\section*{Recovering a wire from its four-state model}

A wire between two gates is modelled as a ladder of $N=$ 100 nodes. Each node has capacitance $c$ to ground, neighbours are joined by resistance $r$, and each end node has a holding resistor $R_h$ to ground. Currents $u$ enter the two end nodes, whose voltages are $y$:
\begin{equation}
(G+sC)x=Bu,\quad y=B^Tx,\quad Z(s)=B^T(G+sC)^{-1}B=M_0-sM_1+\dots
\end{equation}
A reduction to 4 states gave the following values, made for this exercise and rounded:
\begin{itemize}
\item $a=Z_{11}(0)$: 749 $\Omega$, and $b=Z_{12}(0)$: 251 $\Omega$, each within $h=$ 0.5 $\Omega$;
\item $\mu=-Z_{12}'(0)$: 45.8 $\Omega\,$ns, within $h_\mu=$ 0.05 $\Omega\,$ns.
\end{itemize}
Find $R_h$, $R=(N-1)r$ and $C_w=Nc$.

\subsection*{1. What the reduction preserves}

Let $X_0=G^{-1}B$ and $X_k=G^{-1}CX_{k-1}$, so $M_k=B^TX_k$. For $p$ ports, take a real $V$ with $q$ independent columns whose span contains the first $\lfloor q/p\rfloor$ blocks $X_k$. Define $\hat G=V^TGV$, $\hat C=V^TCV$, $\hat B=V^TB$, with $\hat G$ invertible. Writing $X_k=VE_k$ and multiplying the recursion by $V^T$ gives
\begin{equation}
\hat GE_0=\hat B,\quad \hat GE_k=\hat CE_{k-1},\quad \hat B^TE_k=B^TX_k=M_k .
\end{equation}
Thus at least $\lfloor q/p\rfloor$ block moments match. Here $q=4$ and $p=2$, so $M_0$ and $M_1$ are those of the full ladder. Its $G$ is positive definite, hence so is $\hat G$.

For passivity, let $C$ be symmetric non-negative, $G+G^T$ non-negative and $\mathrm{Re}\,s>0$. If $(\hat G+s\hat C)w=0$, the real part of $w^\dagger(\hat G+s\hat C)w$ forces $\hat Cw=0$, then $\hat Gw=0$ and $w=0$. So $\hat Z$ has no pole there. With $w=(\hat G+s\hat C)^{-1}\hat Bu$,
\begin{equation}
\mathrm{Re}\,u^\dagger\hat Zu=(Vw)^\dagger\left[\tfrac12(G+G^T)+\mathrm{Re}(s)\,C\right]Vw\ge0 .
\end{equation}
Since the matrices are real, $\hat Z$ is positive real: the reduced two-port is passive.

\subsection*{2. Inversion}

At dc the ladder is $R$ between two resistors $R_h$:
\begin{equation}
a=\frac{R_h(R+R_h)}{R+2R_h},\quad b=\frac{R_h^2}{R+2R_h}
\;\Rightarrow\; R_h=a+b,\quad R=\frac{a^2-b^2}{b}.
\end{equation}
Unit current into one port gives node voltages falling linearly from $a$ to $b$; the other port gives the mirror image. Put $S=a+b$, $D=a-b$ and $\xi_k=(N+1-2k)/(N-1)$. Because $G$ is symmetric, $M_1=X_0^TCX_0$, so
\begin{equation}
\mu=\frac c4\sum_{k=1}^{N}(S^2-D^2\xi_k^2)=\frac{C_w}{4}Q,\quad
Q=S^2-\kappa D^2,\quad \kappa=\frac{N+1}{3(N-1)} .
\end{equation}
Hence $C_w=4\mu/Q$.

\subsection*{3. Errors}

To first order, adding the absolute contributions gives
\begin{equation}
|\delta R_h|\le2h,\quad
|\delta R|\le\left(\frac{2a}{b}+\frac{a^2}{b^2}+1\right)h,\quad
\frac{|\delta C_w|}{C_w}\le\frac{h_\mu}{\mu}+\frac{4Sh}{Q}.
\end{equation}
The last term sums $2(S-\kappa D)h/Q$ and $2(S+\kappa D)h/Q$, both positive because $\kappa<1$ and $|D|<S$.

\subsection*{4. Result}

\begin{itemize}
\item $R_h$: 1000 $\Omega$, within 1.0 $\Omega$.
\item $R$: 1984 $\Omega$, within 7.9 $\Omega$; per section, $r$ is 20.0 $\Omega$.
\item $C_w$: 200.1 fF, within 0.66 fF; per node, $c$ is 2.00 fF.
\end{itemize}
Building the full ladder from these values and projecting it to 4 states returns $a$, $b$ and $\mu$.

For which wire resistances do data with these error limits fix $R$ and $C_w$ best? The first-order bounds of section 3, divided by $R$ and $C_w$, are plotted against $R$ with $R_h=$ 1000 $\Omega$, $C_w=$ 200.1 fF, $N$, $h$ and $h_\mu$ held fixed. The bound on $R$ is lowest close to the wire found here and rises steeply for much smaller or larger $R$, while that on $C_w$ grows only slightly with $R$.

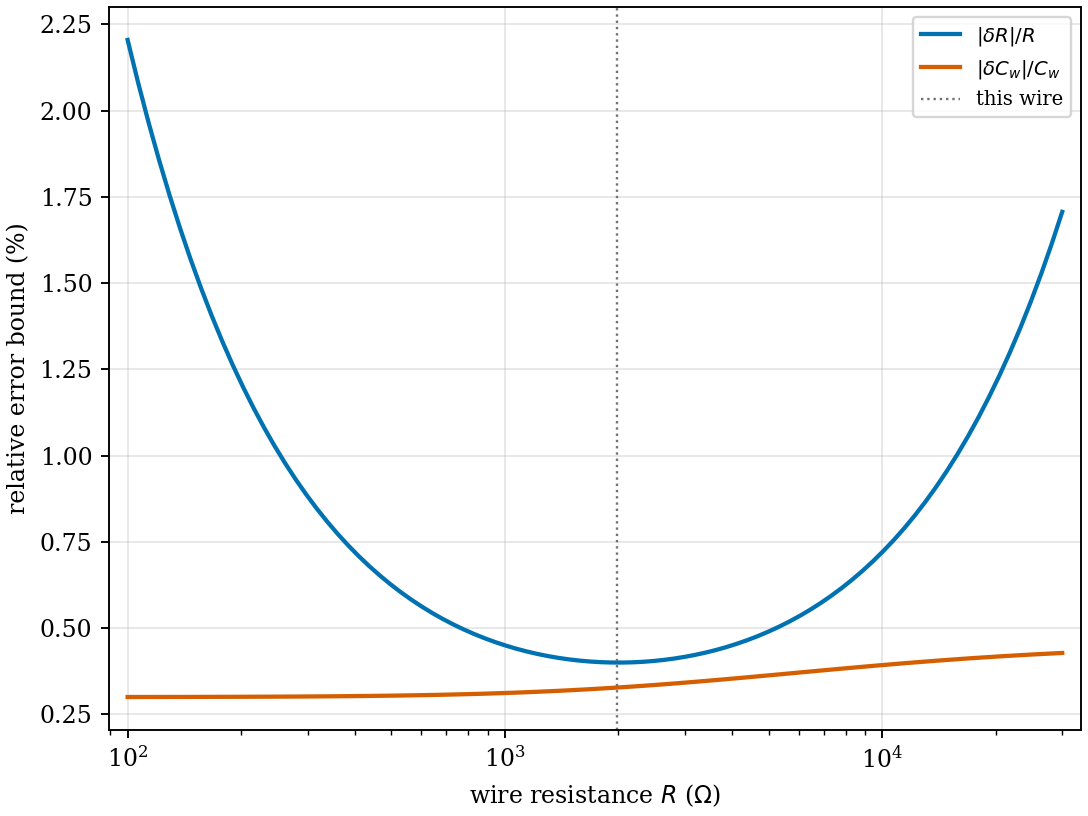

